# How do I get the contact leakage out of this plot?

**Question:** I have two nonlocal spin valves, which send spins along a metal wire from one magnetic contact to another. The signal is 8 mΩ at 300 nm separation and 2 mΩ at 700 nm. I want to know how strongly the contacts drain spins back out of the wire. Can this plot tell me?

**Answer:** Yes, once you add a third device with its contacts 100 nm apart. The plot comes from a diffusion model in which all devices share the same wire and contacts. The thick grey curve holds every pair of $\lambda$ (the distance over which spin imbalance fades by a factor $e$) and leakage $k$ that fits your two signals. Each black line holds the pairs that fit your 8 mΩ and give the labelled signal at 100 nm.

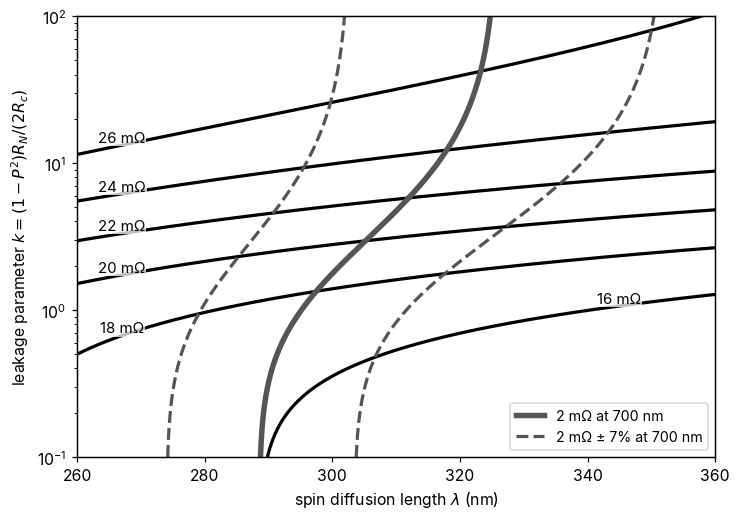

The thick curve is steep, so your two signals confine $\lambda$ fairly well but leave $k$ almost free. The black lines are much flatter, and a crossing fixes both.

Suppose the third device reads 20 mΩ. Follow that line to the thick curve and read $k$ on the logarithmic axis. Now turn it into a contact resistance $R_c$. With $R_N$ the resistance of a piece of wire one $\lambda$ long, and the contact polarization $P$ small enough to neglect $P^2$,

$$\frac{R_c}{R_N}\approx\frac{1}{2k}.$$

You should get about one sixth.

For the uncertainty, stay on the 20 mΩ line and go to the two dashed curves, which allow the 700 nm signal to be 7% off. There $k$ is about 2.3 and 3.7, so $R_c/R_N$ lies between about 0.22 and 0.14. An error in the 100 nm reading comes on top: it moves you to a neighbouring black line.

**Why does a short device reveal the leak?** Leakage weakens all the signals, but not equally. Two contacts close together drain the same pool of spins, so their combined loss is smaller than it would be for two distant drains. The signal therefore climbs more steeply at short separation than a plain exponential, which would double from 8 to 16 mΩ.

**When does the method stop working?** Climb the thick curve from one black line to the next. Each step is 2 mΩ, yet from 22 to 24 mΩ $k$ roughly doubles, and from 24 to 26 mΩ it more than triples. Once leakage dominates, more of it scales all three signals down by nearly the same factor, and the shape of the decay hardly changes. For your two signals, the model's 100 nm value levels off at 27.1 mΩ. So with a reading near 26 mΩ and an error of 1 or 2 mΩ, quote a lower limit for $k$, not a value.

Even that limit belongs to the model: it ignores spin build-up inside the magnets, which also restricts the leak when $R_c$ is small. The contacts must also be narrow compared with 100 nm.